\section*{Moment sum rules of a charge-transfer core spectrum}

A core hole on a metal site attracts the $d$ electrons of that site. A core photoemission spectrum then shows several lines, because the ground state contains configurations with different numbers of $d$ electrons. The first two moments of the spectrum follow from the ground state alone, and the second one gives the fluctuation of the local charge.

\subsection*{Premises and conventions}

Let $c^\dagger$ create an electron in one core spin-orbital of energy $\epsilon_c$, and let $n_d$ count the $d$ electrons on the same site. The Hamiltonian is
\begin{equation}
H = H_0 + \epsilon_c\, c^\dagger c - Q\, n_d\, c\,c^\dagger , \qquad Q>0 .
\end{equation}
The factor $c\,c^\dagger$ is 1 when the core orbital is empty and 0 when it is filled. The premises are these.
\begin{enumerate}
\item $H_0$ acts on the valence electrons, conserves their number, and is the same with and without the core hole. Spin--orbit splitting of the core level and multiplet coupling are left out.
\item The valence electrons occupy a finite number of configurations, so every Hamiltonian below is a finite Hermitian matrix.
\item The valence ground state $|g\rangle$ is normalised, with $H_0|g\rangle=E_g|g\rangle$ and $c|g\rangle=0$.
\item In the sudden limit the photoelectron does not interact with the system it leaves, and its dipole matrix element is the same for all final states.
\end{enumerate}
Angle brackets without further label denote averages in $|g\rangle$.

\subsection*{The spectrum as a set of overlaps}

Before photoemission the core orbital is filled and the state is $|i\rangle=c^\dagger|g\rangle$. Its energy is $E_g+\epsilon_c$. Removing the core electron gives
\begin{equation}
c\,|i\rangle = c\,c^\dagger|g\rangle = |g\rangle ,
\end{equation}
so the valence electrons are still in their old ground state. They now evolve under the final-state Hamiltonian
\begin{equation}
H_f = H_0 - Q\,n_d , \qquad H_f|f\rangle = E_f|f\rangle ,
\end{equation}
whose eigenstates $|f\rangle$ are chosen orthonormal.

The binding energy of a line is the final energy minus the initial energy, $E_B=E_f-E_g-\epsilon_c$. We use the shifted energy $x=E_B+\epsilon_c$, so that a line lies at $x_f=E_f-E_g$. By Fermi's golden rule and premise 4, the spectrum normalised to unit area is
\begin{equation}
A(x)=\sum_f w_f\,\delta(x-x_f), \qquad w_f=|\langle f|g\rangle|^2 .
\end{equation}

\subsection*{From lines to ground-state averages}

The $k$-th moment is
\begin{equation}
M_k=\int x^k A(x)\,dx=\sum_f \langle g|f\rangle (E_f-E_g)^k\langle f|g\rangle .
\end{equation}
Since $|f\rangle$ is an eigenstate of $H_f$, the number $(E_f-E_g)^k$ can be replaced by the operator $(H_f-E_g)^k$ acting on $|f\rangle$. The states $|f\rangle$ form a complete set, $\sum_f|f\rangle\langle f|=1$, and therefore
\begin{equation}
M_k=\langle g|(H_f-E_g)^k|g\rangle .
\end{equation}
The final states have dropped out. For $k=0$ this gives $M_0=1$.

Next, let $H_f-E_g$ act on the ground state. The part $H_0-E_g$ gives zero, which leaves
\begin{equation}
(H_f-E_g)|g\rangle=-Q\,n_d|g\rangle .
\end{equation}
Multiplying by $\langle g|$ yields the centre of gravity,
\begin{equation}
\bar x = M_1=-Q\,\langle n_d\rangle .
\end{equation}

For the width, subtract $\bar x$ and define $\delta=n_d-\langle n_d\rangle$:
\begin{equation}
(H_f-E_g-\bar x)|g\rangle=-Q\,\delta\,|g\rangle .
\end{equation}
The variance is the average of $(H_f-E_g-\bar x)^2$. Because this operator is Hermitian, one factor can act to the left and the other to the right. The variance is thus the squared norm of the vector above:
\begin{equation}
\sigma_x^2=Q^2\langle\delta^2\rangle
=Q^2\left(\langle n_d^2\rangle-\langle n_d\rangle^2\right).
\end{equation}
With $\sigma_n$ the standard deviation of $n_d$ in the ground state, this reads $\sigma_x=Q\,\sigma_n$. The core energy $\epsilon_c$ shifts all lines together and does not enter the width.

\subsection*{What the width says}

If $\sigma_n=0$, then $\delta|g\rangle=0$, so $|g\rangle$ is an eigenstate of $n_d$. It is then also an eigenstate of $H_f$, and the spectrum is a single line. If $\sigma_n>0$, the variance is positive and there are at least two lines. Within the premises, satellites appear exactly when the local charge fluctuates.

Two configurations give a case that can be done by hand. Let
\begin{equation}
|g\rangle=\cos\theta\,|n_0\rangle+\sin\theta\,|n_0+1\rangle .
\end{equation}
The average count is $n_0+\sin^2\theta$ and its variance is $\sin^2\theta\cos^2\theta$. Hence
\begin{equation}
\bar x=-Q\,(n_0+\sin^2\theta),\qquad \sigma_x=\frac{Q}{2}\,|\sin 2\theta| .
\end{equation}
The width is largest, $Q/2$, for equal mixing. Exchanging the two weights leaves the width unchanged but moves the centre of gravity unless the weights are equal.

\subsection*{The third moment contains the hopping}

The first two moments depend on $H_0$ through $|g\rangle$ alone. The third central moment has one factor of $H_f-E_g-\bar x=H_0-E_g-Q\delta$ left in the middle:
\begin{equation}
\mu_3=Q^2\langle\delta(H_0-E_g)\delta\rangle-Q^3\langle\delta^3\rangle .
\end{equation}
Since $H_0|g\rangle=E_g|g\rangle$, expanding the double commutator shows that
\begin{equation}
\langle\delta(H_0-E_g)\delta\rangle=\tfrac12\langle[\delta,[H_0,\delta]]\rangle .
\end{equation}
Now let $H_0$ consist of a part that commutes with $n_d$ and a hopping part $H_T$ that changes $n_d$ by $\pm1$. Between states with counts $n$ and $n'$, the double commutator multiplies the matrix element of $H_0$ by $-(n-n')^2$. This factor is 0 for the first part and $-1$ for the second, so
\begin{equation}
\mu_3=-\tfrac12 Q^2\langle H_T\rangle-Q^3\langle\delta^3\rangle .
\end{equation}

\subsection*{Broadened lines}

Suppose each line is convolved with the same normalised profile of zero mean and variance $s^2$. A line at $x_f$ then contributes $x_f$ to the first moment and $x_f^2+s^2$ to the second, each times $w_f$. The centre of gravity stays in place, and the total variance becomes
\begin{equation}
\sigma_{\rm tot}^2=Q^2\sigma_n^2+s^2 .
\end{equation}
A Lorentzian profile of half-width $\Gamma$ has no finite variance. Integrated over a window from $-X$ to $X$, its second moment is
\begin{equation}
\int_{-X}^{X}\frac{\Gamma}{\pi}\,\frac{x^2}{x^2+\Gamma^2}\,dx
=\frac{2\Gamma}{\pi}\left(X-\Gamma\arctan\frac{X}{\Gamma}\right),
\end{equation}
which grows without limit as $X$ increases. For such lines the sum rule applies to the line positions $x_f$ and weights $w_f$, not to the second moment of the broadened curve.

\subsection*{Illustration: Ni 2p in a model nickel oxide memory film}

Model a Ni site in the film by two holes with parallel spins. Hole $m=1,2$ sits either in a $d$ orbital $d_m$ or in a ligand orbital $L_m$ of the same symmetry, and an amplitude $T$ moves it between the two. The reference configuration $d^8$ has both holes in $d$ orbitals. Moving one or two holes to the ligands gives $d^9\underline{L}$ and $d^{10}\underline{L}^2$, where $\underline{L}$ marks a ligand hole.

Hopping takes $d^8$ to $T(|L_1d_2\rangle+|d_1L_2\rangle)$. The normalised symmetric state is this sum divided by $\sqrt2\,T$, so the matrix element is $\tau=\sqrt2\,T$. Each half of the symmetric state also reaches $|L_1L_2\rangle$ with amplitude $T$, which again gives $\tau$. The antisymmetric combination decouples. With charge-transfer energy $\Delta$ and $d$--$d$ repulsion $U$,
\begin{equation}
H_0=\begin{pmatrix}0&\tau&0\\ \tau&\Delta&\tau\\ 0&\tau&2\Delta+U\end{pmatrix},
\qquad n_d=8,\,9,\,10 .
\end{equation}

The assumed parameters are $\Delta=$ 4 eV, $U=$ 7 eV, $T=$ 2 eV and $Q=$ 8 eV. All results below belong to this model.

Let $a$ and $b$ be the first and last diagonal elements of such a matrix. For $a\neq b$ and $\tau\neq0$ the middle component of an eigenvector cannot vanish: if it did, the three rows would require $a=b$. Setting it to 1, the first and third rows give the unnormalised eigenvector for eigenvalue $\lambda$,
\begin{equation}
v(\lambda)=\left(\frac{\tau}{\lambda-a},\;1,\;\frac{\tau}{\lambda-b}\right).
\end{equation}

\textbf{Ground state.} Here $a=0$ and $b=2\Delta+U$. The lowest eigenvalue is $E_g=$ −1.57 eV. Squaring and normalising the components gives the weights 0.759 for $d^8$, 0.234 for $d^9\underline{L}$ and 0.0068 for $d^{10}\underline{L}^2$. Therefore $\langle n_d\rangle=$ 8.248 and $\sigma_n=$ 0.447.

\textbf{Prediction of the sum rules.} Measure energies as $y=x+8Q$, which removes the constant attraction of eight $d$ electrons. The centre of gravity is then $-Q(\langle n_d\rangle-8)=$ −1.98 eV, and the width is $Q\sigma_n=$ 3.58 eV.

\textbf{Check by the individual lines.} The matrix $H_f+8Q$ has diagonal elements $0$, $\Delta-Q$ and $2\Delta+U-2Q$, with the same $\tau$. If $\lambda_f$ is one of its eigenvalues, the line lies at $y_f=\lambda_f-E_g$. Its weight is the squared scalar product of the two eigenvectors divided by the product of their squared norms.

\begin{center}
\begin{tabular}{lcc}
Line & $y_f$ (eV) & $w_f$ \\ \hline
1 & −5.06 & 0.561 \\
2 & 1.02 & 0.290 \\
3 & 3.75 & 0.149
\end{tabular}
\end{center}

The weights add up to 1. The weighted mean of the positions is −1.98 eV and their standard deviation is 3.58 eV, in agreement with the sum rules.

The plot below shows the three line positions against $Q$, together with the centre of gravity and the distance $Q\sigma_n$ on either side of it, for fixed $\Delta=$ 4 eV, $U=$ 7 eV and $T=$ 2 eV. The individual lines follow curved paths, but the centre of gravity and the limits of the width are straight lines, because the ground state does not depend on $Q$.

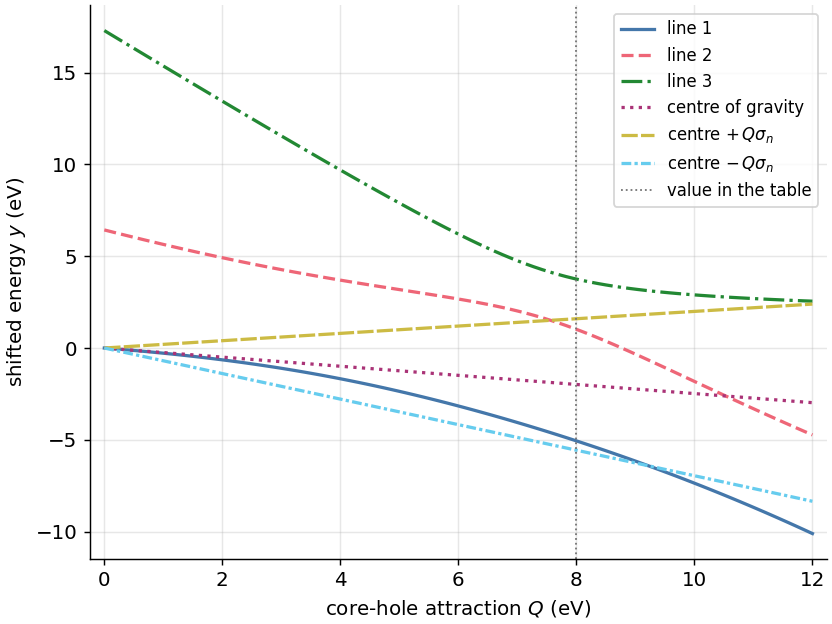

Read in reverse, the table gives the charge fluctuation: the standard deviation of the lines divided by $Q$ is 0.447 electrons. All lines must be counted. If line 3 is left out and the other two weights are rescaled to add up to 1, the width falls to 2.88 eV, and the inferred fluctuation drops to 0.360 electrons.